\textbf{Student.} For a film with atomic densities $n_j$ you claim, to first order in density, $n=1-\delta+i\beta$ with
\begin{equation}
\delta=\frac{r_e\lambda^2}{2\pi}\sum_j n_jf_{1j},\qquad
\beta=\frac{r_e\lambda^2}{2\pi}\sum_j n_jf_{2j}.
\end{equation}
Why should atoms simply add?

\textbf{Lecturer.} Test it on a nonmagnetic model metal film with two kinds of atom, $j=A,B$. Each atom is a point dipole with $g_j$ identical electrons in one mode. In SI units, with fields varying as $e^{-i\omega t}$, each electron obeys
\begin{equation}
\ddot x+\gamma_j\dot x+\omega_j^2x=-\frac{e}{m}E .
\end{equation}
The atomic dipole is $p_j=-g_jex$; a free electron would give $p_0=-e^2E/(m\omega^2)$. Define the scattering factor as their ratio:
\begin{equation}
\frac{p_j}{p_0}=\frac{g_j\omega^2}{\omega^2-\omega_j^2+i\gamma_j\omega}=f_{1j}-if_{2j}.
\end{equation}
Separating the parts gives
\begin{equation}
f_{1j}=\frac{g_j\omega^2(\omega^2-\omega_j^2)}{D_j},\quad
f_{2j}=\frac{g_j\gamma_j\omega^3}{D_j},\quad
D_j=(\omega^2-\omega_j^2)^2+\gamma_j^2\omega^2 .
\end{equation}

\textbf{Student.} Why the minus sign before $if_{2j}$?

\textbf{Lecturer.} It makes $f_{2j}>0$ for $\gamma_j>0$. The wave $e^{i(n\omega z/c-\omega t)}$ then decays if $\beta>0$.

Let the macroscopic field $E$ drive every atom. The polarization is $P=\sum_j n_jp_j$, and $n^2=1+P/(\varepsilon_0E)$. Insert $r_e=e^2/(4\pi\varepsilon_0mc^2)$ and $\omega=2\pi c/\lambda$:
\begin{equation}
n^2=1-2q,\qquad
q=\frac{r_e\lambda^2}{2\pi}\sum_j n_j(f_{1j}-if_{2j})=\delta-i\beta .
\end{equation}
The decaying wave has $n=\sqrt{1-2q}$, the principal root. Since $(1-q)^2-n^2=q^2$,
\begin{equation}
n=1-q-\frac{q^2}{1-q+n}.
\end{equation}
The last term is of second order in density. The linear term is your formula, sum included.

\textbf{Student.} But neighbours also drive each atom!

\textbf{Lecturer.} Replace the driving field by the Lorentz local field $E+P/(3\varepsilon_0)$. Then $P=-2q\varepsilon_0E/(1+2q/3)$, so
\begin{equation}
n_L=\sqrt{1-\frac{2q}{1+2q/3}}=1-q+\frac{q^2}{6}+O(q^3).
\end{equation}
The linear term is unchanged.

\textbf{Student.} Numbers, please.

\textbf{Lecturer.} At $\lambda=13.5$ nm the photon energy is 91.8 eV. All parameters in this table are assumed:

\begin{center}
\begin{tabular}{lcccc}
Atom & $n_j$ (nm$^{-3}$) & $g_j$ & $\hbar\omega_j$ (eV) & $\hbar\gamma_j$ (eV)\\
$A$ & 60 & 12 & 40 & 8\\
$B$ & 10 & 4 & 20 & 5
\end{tabular}
\end{center}

They give $f_{1A}=14.6$, $f_{2A}=1.57$, $f_{1B}=4.19$ and $f_{2B}=0.239$. The indices follow:

\begin{center}
\begin{tabular}{lcc}
Calculation & $1-\mathrm{Re}\,n$ & $\mathrm{Im}\,n$\\
General first-order formula & 0.0752 & 0.0079\\
Closed form, field $E$ & 0.0782 & 0.0086\\
Closed form, local field & 0.0744 & 0.0078
\end{tabular}
\end{center}

\textbf{Student.} The rows differ. Couldn't that hide a wrong prefactor?

\textbf{Lecturer.} Dilute both species tenfold. The deviation $|n-(1-q)|$ for driving field $E$ falls by a factor of 107. By the remainder formula, this factor tends to $10^2$ as the starting densities tend to zero. A wrong prefactor would leave a linear deviation, whose factor would tend to 10.

Both deviation curves fall more steeply than the line for $|q|$ as the film is diluted. The plot shows $|q|$, $|n-(1-q)|$ and $|n_L-(1-q)|$ against a common factor $s$ that multiplies both densities in the table, with $\lambda=13.5$ nm and the atomic parameters held fixed.

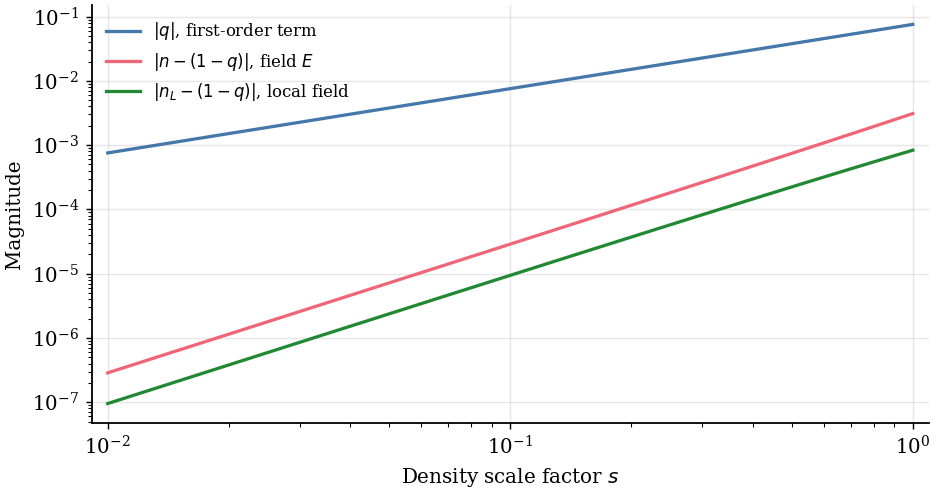

